# Appendix A. Langreth rules for contour convolutions and products

## A.1 Contour, premises and components

A system prepared at time $t_0$ with density matrix $\rho_0$ has expectation values $\langle O(t)\rangle=\mathrm{Tr}[\rho_0\,U(t_0,t)\,O\,U(t,t_0)]$, where $U$ is the evolution operator. Read from right to left, the operators evolve the system from $t_0$ to $t$ and back. The closed time path $\mathcal C$ accordingly runs from $t_0$ to a turning time $t_m$, later than all times of interest, and returns to $t_0$.

A contour point $z$ is a real time with a branch label: $t_+$ lies on the forward branch and $t_-$ on the backward branch. Every backward point is later on the contour than every forward point. Of two backward points, the one with the smaller real time is the later. The derivation rests on two premises.

**Premise 1.** The contour consists of these two branches and has no imaginary-time segment, so that

$$\int_{\mathcal C}dz\,f(z)=\int_{t_0}^{t_m}dt\,\big[f(t_+)-f(t_-)\big].\tag{A1}$$

**Premise 2.** Each two-point function that enters a convolution or product has the form

$$A(z,z')=\theta_{\mathcal C}(z,z')\,A^>(t,t')+\theta_{\mathcal C}(z',z)\,A^<(t,t').\tag{A2}$$

Here $\theta_{\mathcal C}(z,z')$ is 1 if $z$ is later on the contour than $z'$ and 0 if it is earlier. The greater and lesser components $A^\gtrless$ are continuous functions of the real times, independent of the branch labels. There is no term proportional to a contour delta function.

With $T_{\mathcal C}$ placing later contour points to the left, the correlator $-i\langle T_{\mathcal C}X(z)Y(z')\rangle$ of bosonic Heisenberg operators has the form (A2), with $A^>=-i\langle X(t)Y(t')\rangle$ and $A^<=-i\langle Y(t')X(t)\rangle$.

The retarded and advanced components are defined with the ordinary step function $\theta$:

$$A^R=\theta(t-t')\,(A^>-A^<),\qquad A^A=-\theta(t'-t)\,(A^>-A^<).\tag{A3}$$

Omitted arguments are $(t,t')$. Relations containing step functions are meant for $t\ne t'$, since the value at one point does not affect an integral. From (A3),

$$A^R-A^A=A^>-A^<.\tag{A4}$$

Write $A^{\sigma\sigma'}=A(t_\sigma,t'_{\sigma'})$ for the four branch components. The contour ordering gives $A^{+-}=A^<$ and $A^{-+}=A^>$. The component $A^{++}$ equals $A^>$ for $t>t'$ and $A^<$ for $t<t'$, and for $A^{--}$ the two cases are interchanged. Comparison with (A3) in each case gives

$$A^{++}=A^<+A^R=A^>+A^A,\qquad A^{--}=A^<-A^A=A^>-A^R.\tag{A5}$$

## A.2 Convolutions

Define the contour convolution and the real-time convolution by

$$(A*B)(z,z')=\int_{\mathcal C}d\bar z\,A(z,\bar z)B(\bar z,z'),\qquad (f\cdot g)(t,t')=\int_{t_0}^{t_m}d\bar t\,f(t,\bar t)\,g(\bar t,t').$$

For $C=A*B$, Eq. (A1) gives

$$C^{\sigma\sigma'}=A^{\sigma+}\cdot B^{+\sigma'}-A^{\sigma-}\cdot B^{-\sigma'}.\tag{A6}$$

**Arguments on different branches.** Inserting (A5) into (A6),

$$\begin{aligned}
C^{+-}&=(A^<+A^R)\cdot B^<-A^<\cdot(B^<-B^A)=A^R\cdot B^<+A^<\cdot B^A,\\
C^{-+}&=A^>\cdot(B^>+B^A)-(A^>-A^R)\cdot B^>=A^R\cdot B^>+A^>\cdot B^A.
\end{aligned}\tag{A7}$$

Subtract the first line from the second and use (A4). The mixed terms $A^R\cdot B^A$ cancel:

$$C^{-+}-C^{+-}=A^R\cdot(B^R-B^A)+(A^R-A^A)\cdot B^A=A^R\cdot B^R-A^A\cdot B^A.\tag{A8}$$

**Arguments on the same branch.** Equation (A6) with (A5) gives the remaining two components. In them $B^>$ and $A^>$ are eliminated by (A4):

$$\begin{aligned}
C^{++}&=(A^<+A^R)\cdot(B^<+B^R)-A^<\cdot B^>=C^{+-}+A^R\cdot B^R,\\
C^{--}&=A^>\cdot B^<-(A^<-A^A)\cdot(B^<-B^A)=C^{+-}-A^A\cdot B^A.
\end{aligned}\tag{A9}$$

**Closure.** The integrand of $A^R\cdot B^R$ vanishes unless $t>\bar t>t'$, so this term is zero for $t<t'$. Likewise $A^A\cdot B^A$ is zero for $t>t'$. For $t>t'$, Eqs. (A8) and (A9) therefore give $C^{++}=C^{-+}$ and $C^{--}=C^{+-}$. For $t<t'$ they give $C^{++}=C^{+-}$ and $C^{--}=C^{-+}$. This is the ordering pattern of (A2), so $C$ satisfies Premise 2 with $C^<=C^{+-}$ and $C^>=C^{-+}$.

The definitions (A3) now apply to $C$. Multiplication of (A8) by $\theta(t-t')$ selects its first term, and multiplication by $-\theta(t'-t)$ selects its second with the sign reversed. Together with (A7), this yields the convolution rules

$$\boxed{\begin{aligned}
C^\gtrless&=A^R\cdot B^\gtrless+A^\gtrless\cdot B^A,\\
C^R&=A^R\cdot B^R,\qquad C^A=A^A\cdot B^A.
\end{aligned}}\tag{A10}$$

Each integrand vanishes for $\bar t>\max(t,t')$, so the result is independent of the turning time. No factors were interchanged, so the rules also hold for matrix-valued functions.

Closure allows the rules to be iterated. Applying them to $A*(B*E)$ gives

$$\begin{aligned}
(A*B*E)^R&=A^R\cdot B^R\cdot E^R,\\
(A*B*E)^\gtrless&=A^R\cdot B^R\cdot E^\gtrless+A^R\cdot B^\gtrless\cdot E^A+A^\gtrless\cdot B^A\cdot E^A.
\end{aligned}\tag{A11}$$

## A.3 Products

For distinct contour points, $\theta_{\mathcal C}(z,z')^2=\theta_{\mathcal C}(z,z')$ and $\theta_{\mathcal C}(z,z')\,\theta_{\mathcal C}(z',z)=0$. A pointwise product of two functions of the form (A2) is thus again of that form. In this section juxtaposition means multiplication without integration.

**Parallel product.** Let $C(z,z')=A(z,z')B(z,z')$. Both factors take their greater component when $z$ is later than $z'$, and their lesser component when it is earlier. Hence $C^\gtrless=A^\gtrless B^\gtrless$. With $\delta A=A^>-A^<$ and $\delta B=B^>-B^<$,

$$C^>-C^<=(A^<+\delta A)(B^<+\delta B)-A^<B^<=\delta A\,B^<+A^<\,\delta B+\delta A\,\delta B.$$

By (A3), $\theta(t-t')\,\delta A\,\delta B=A^RB^R$ and $\theta(t'-t)\,\delta A\,\delta B=A^AB^A$. Multiplying the difference by $\theta(t-t')$ and by $-\theta(t'-t)$ in turn gives

$$\boxed{\begin{aligned}
C^\gtrless&=A^\gtrless B^\gtrless,\\
C^R&=A^RB^<+A^<B^R+A^RB^R,\\
C^A&=A^AB^<+A^<B^A-A^AB^A.
\end{aligned}}\tag{A12}$$

**Antiparallel product.** Let $C(z,z')=A(z,z')B(z',z)$. The factors now have opposite contour orderings, so a greater component of $A$ multiplies a lesser component of $B$, and conversely. Adding and subtracting $A^<(t,t')B^<(t',t)$ gives

$$C^>-C^<=\delta A(t,t')\,B^<(t',t)-A^<(t,t')\,\delta B(t',t).$$

With its arguments exchanged, (A3) reads $B^A(t',t)=-\theta(t-t')\,\delta B(t',t)$ and $B^R(t',t)=\theta(t'-t)\,\delta B(t',t)$. The same two multiplications by step functions then give

$$\boxed{\begin{aligned}
C^\gtrless(t,t')&=A^\gtrless(t,t')\,B^\lessgtr(t',t),\\
C^R(t,t')&=A^R(t,t')\,B^<(t',t)+A^<(t,t')\,B^A(t',t),\\
C^A(t,t')&=A^A(t,t')\,B^<(t',t)+A^<(t,t')\,B^R(t',t).
\end{aligned}}\tag{A13}$$

The rules (A10)–(A13) follow from Premises 1 and 2. Neither thermal equilibrium nor invariance under time translation was used.

## A.4 Dyson equation

Let a propagator $D$, a free propagator $d_0$ and a self-energy $\Pi$ satisfy Premise 2 and the Dyson equation $D=d_0+d_0*\Pi*D$. By (A11),

$$\begin{aligned}
D^R&=d_0^R+d_0^R\cdot\Pi^R\cdot D^R,\\
(1-d_0^R\cdot\Pi^R)\cdot D^\gtrless&=d_0^\gtrless\cdot(1+\Pi^A\cdot D^A)+d_0^R\cdot\Pi^\gtrless\cdot D^A,
\end{aligned}\tag{A14}$$

where 1 stands for $\delta(t-t')$. The first line is a Volterra equation with a bounded kernel on a finite interval, so its iteration converges. The resulting series also satisfies $D^R=d_0^R+D^R\cdot\Pi^R\cdot d_0^R$. It follows that $(1+D^R\cdot\Pi^R)\cdot(1-d_0^R\cdot\Pi^R)=1$ and $(1+D^R\cdot\Pi^R)\cdot d_0^R=D^R$. Applying $1+D^R\cdot\Pi^R$ from the left to the second line gives

$$D^\gtrless=(1+D^R\cdot\Pi^R)\cdot d_0^\gtrless\cdot(1+\Pi^A\cdot D^A)+D^R\cdot\Pi^\gtrless\cdot D^A.\tag{A15}$$

The first term propagates the initial correlations $d_0^\gtrless$. In the second, $\Pi^\gtrless$ acts as a source.

## A.5 Three-phonon self-energy

Consider harmonic modes $j$ with frequencies $\omega_j$ and dimensionless displacements $\phi_j=b_j+b_j^\dagger$, where $b_j$ annihilates a phonon. Mode 0 is coupled to pairs of distinct modes $(1k)$ and $(2k)$, with $\omega_{1k}>\omega_{2k}$, by

$$V=\hbar\,\phi_0\sum_k g_k\,\phi_{1k}\,\phi_{2k}.$$

The real couplings $g_k$ have the dimension of frequency. Take $\rho_0$ to be the thermal state of the uncoupled modes at temperature $T$, with occupations $n_j=[\exp(\hbar\omega_j/k_BT)-1]^{-1}$. This state is Gaussian, so Wick's theorem applies.

With $\tau=t-t'$, the free propagators $d_j(z,z')=-i\langle T_{\mathcal C}\,\phi_j(z)\phi_j(z')\rangle$ have the components

$$\begin{aligned}
d_j^<(\tau)&=d_j^>(-\tau)=-i\big[n_je^{-i\omega_j\tau}+(n_j+1)e^{i\omega_j\tau}\big],\\
d_j^R(\tau)&=d_j^A(-\tau)=-2\theta(\tau)\sin\omega_j\tau.
\end{aligned}\tag{A16}$$

Expand the propagator $D$ of mode 0 to second order in $-(i/\hbar)\int_{\mathcal C}V\,dz$. The two ways of attaching the external points to the vertices cancel the factor $1/2!$. The definition of $D$ and the two vertices contribute $(-i)^3$, and the four contractions, each equal to $id_j$, contribute $i^4$. The connected term is therefore $d_0*\Pi*d_0$, with

$$\Pi(z,z')=i\sum_k g_k^2\,d_{1k}(z,z')\,d_{2k}(z,z').\tag{A17}$$

This is a parallel product. Suppress the index $k$ on mode quantities and put $S=\omega_1+\omega_2$ and $\Delta=\omega_1-\omega_2$. Equations (A12) and (A16) give

$$\begin{aligned}
\Pi^R(\tau)&=i\sum_k g_k^2\,\big[d_1^Rd_2^<+d_1^<d_2^R+d_1^Rd_2^R\big]\\
&=-2\theta(\tau)\sum_k g_k^2\,\big[(1+n_1+n_2)\sin S\tau+(n_2-n_1)\sin\Delta\tau\big].
\end{aligned}\tag{A18}$$

To obtain the second line, write $d_j^<=-i(2n_j+1)\cos\omega_j\tau+\sin\omega_j\tau$. The term $d_1^Rd_2^R$ cancels the products of two sines, and the sine–cosine products combine into sum and difference frequencies.

Since $d_2(z,z')=d_2(z',z)$, Eq. (A17) is also an antiparallel product. Rule (A13) gives the bracket $d_1^R(\tau)d_2^<(-\tau)+d_1^<(\tau)d_2^A(-\tau)$, which by (A16) equals $d_1^Rd_2^>+d_1^<d_2^R$. For $\tau>0$ one has $d_2^>=d_2^<+d_2^R$, so both product rules lead to (A18).

Use the Fourier convention $f(\omega)=\int d\tau\,e^{i\omega\tau}f(\tau)$. The transform of $-2\theta(\tau)\sin S\tau$ is $2S/[(\omega+i0)^2-S^2]$, whence

$$\Pi^R(\omega)=\sum_k g_k^2\left[\frac{2S\,(1+n_1+n_2)}{(\omega+i0)^2-S^2}+\frac{2\Delta\,(n_2-n_1)}{(\omega+i0)^2-\Delta^2}\right].\tag{A19}$$

Define the rates $W^\gtrless(\omega)=i\Pi^\gtrless(\omega)$. For $\omega>0$, the first line of (A12) gives

$$\begin{aligned}
W^<&=2\pi\sum_k g_k^2\,\big[n_1n_2\,\delta(\omega-S)+n_1(n_2+1)\,\delta(\omega-\Delta)\big],\\
W^>&=2\pi\sum_k g_k^2\,\big[(n_1+1)(n_2+1)\,\delta(\omega-S)+(n_1+1)n_2\,\delta(\omega-\Delta)\big].
\end{aligned}\tag{A20}$$

Comparison with (A19) shows that $W^>-W^<=-2\,\mathrm{Im}\,\Pi^R$. Because $n_j/(n_j+1)=e^{-\hbar\omega_j/k_BT}$, the delta functions enforce detailed balance term by term: $W^<=e^{-\hbar\omega/k_BT}\,W^>$.

In the first line of (A14) all intermediate times lie between $t'$ and $t$. Thus $D^R$ is a function of $\tau$, and the convolutions become products under Fourier transformation:

$$D^R(\omega)=\frac{2\omega_0}{(\omega+i0)^2-\omega_0^2-2\omega_0\,\Pi^R(\omega)}.$$

For a continuum of pairs with $\Pi^R$ smooth near $\omega_0$, the resonance pole lies at $\omega_0+\Pi^R(\omega_0)$ to second order in the coupling. Its contribution to $D^R(\tau)$ decays as $e^{-\Gamma\tau/2}$, where

$$\Gamma=-2\,\mathrm{Im}\,\Pi^R(\omega_0)=W^>(\omega_0)-W^<(\omega_0).\tag{A21}$$

## A.6 Numerical illustration: a model of the transverse optical phonon in NaCl

Frequencies are quoted as wavenumbers $\omega/2\pi c$. Mode 0 is the transverse optical phonon of NaCl at 172.453 cm⁻¹ (compiled value, arXiv:2311.05107, temperature not stated). The other compiled values, for 300 K, are the lattice constant $a$ = 5.64 Å (Wikipedia) and the elastic constants $C_{11}$ = 49.5 GPa and $C_{44}$ = 12.66 GPa (Wang et al. 2016). Atomic masses of 22.99 amu and 35.45 amu, with four formula units per cubic cell, give the mass density $\varrho$ = 2164 kg/m³.

The model assumes two isotropic acoustic branches $\omega_j=v_jk$. Their speeds are those of longitudinal and transverse sound along a cube axis: $v_1=\sqrt{C_{11}/\varrho}$ = 4.78 km/s and $v_2=\sqrt{C_{44}/\varrho}$ = 2.42 km/s. There are $N$ pairs, one per primitive cell, filling a Debye sphere of radius $k_D=(24\pi^2)^{1/3}/a$.

With $x=k/k_D$, the coupling is assumed to be $g_k^2=g^2x^2/N$, with an assumed strength $g/2\pi c$ = 20 cm⁻¹. The sums become

$$\sum_k g_k^2\,(\cdots)=3g^2\int_0^1dx\,x^4\,(\cdots).$$

The pair frequencies are $S=\Omega_+x$ and $\Delta=\Omega_-x$, where $\Omega_\pm=(v_1\pm v_2)k_D$. The upper limits $\Omega_+$ and $\Omega_-$ correspond to 419 cm⁻¹ and 138 cm⁻¹. Since $\Omega_-<\omega_0<\Omega_+$, the difference terms in (A20) vanish at $\omega_0$. The sum terms select $x_0=\omega_0/\Omega_+$ = 0.411, and the integral over the delta function gives

$$W^<=\Gamma_0\,n_1n_2,\qquad W^>=\Gamma_0\,(n_1+1)(n_2+1),\qquad \Gamma=\Gamma_0\,(1+n_1+n_2),\qquad \Gamma_0=\frac{6\pi g^2x_0^4}{\Omega_+}.$$

The occupations are evaluated at $x_0$, where the two acoustic phonons have wavenumbers of 115 cm⁻¹ and 57.9 cm⁻¹. At $T$ = 300 K they are $n_1$ = 1.37 and $n_2$ = 3.12. The rates, which rest on the assumed dispersion and coupling and are those of the model, are:

| Quantity | Rate (ps⁻¹) | Rate divided by $2\pi c$ (cm⁻¹) |
|---|---|---|
| $W^>(\omega_0)$ | 0.944 | 5.01 |
| $W^<(\omega_0)$ | 0.413 | 2.19 |
| $\Gamma$ | 0.531 | 2.82 |
| $\Gamma_0$ | 0.0967 | 0.514 |

The ratio $W^</W^>$ = 0.437 equals $e^{-\hbar\omega_0/k_BT}$. Thermal occupation of the acoustic modes multiplies the zero-temperature width $\Gamma_0$ by 5.49, and the optical phonon of the model has the lifetime $1/\Gamma$ = 1.88 ps.

Equation (A21) gives the width $\Gamma$ as the difference of $W^>(\omega_0)$ and $W^<(\omega_0)$, and the figure shows all three against temperature, with the mode frequencies and the assumed coupling $g/2\pi c$ = 20 cm⁻¹ held fixed. At low temperature $W^<$ vanishes, while $W^>$ and $\Gamma$ approach the spontaneous decay rate $\Gamma_0$ = 0.0967 ps⁻¹. At high temperature both $W^>$ and $W^<$ curve upward through their common term $\Gamma_0 n_1n_2$, which cancels in the difference, so that $\Gamma$ grows only linearly with $T$.

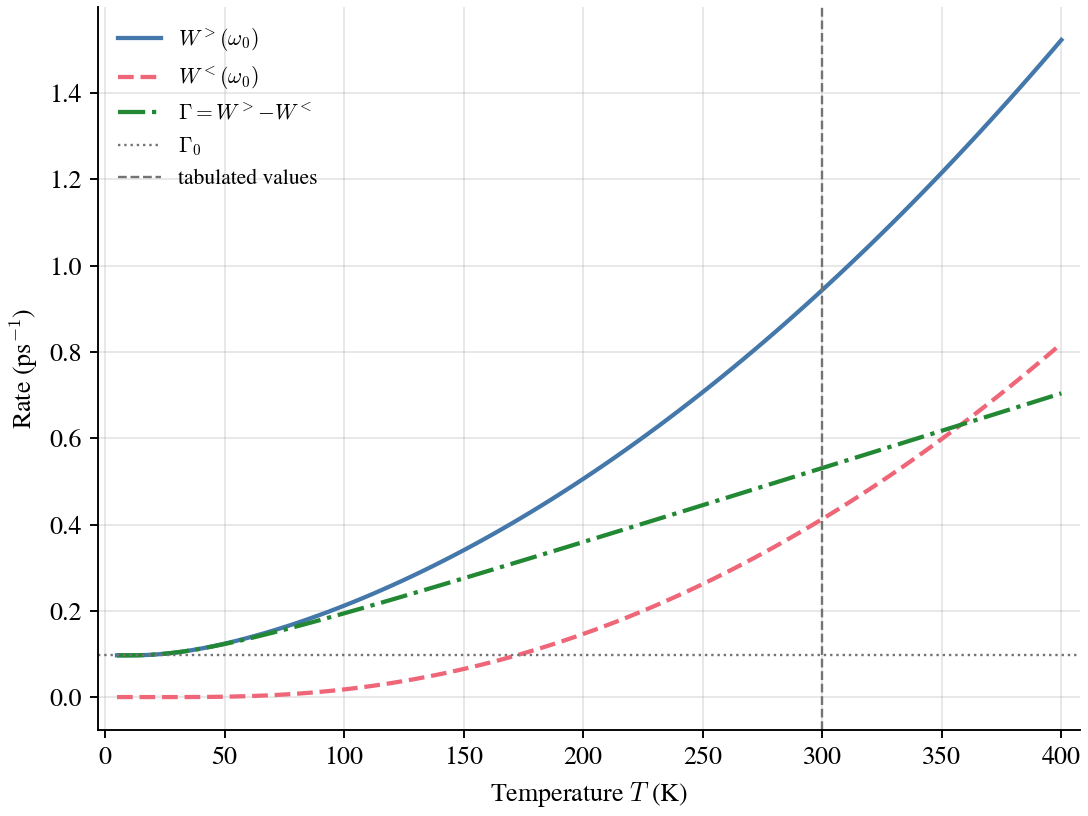

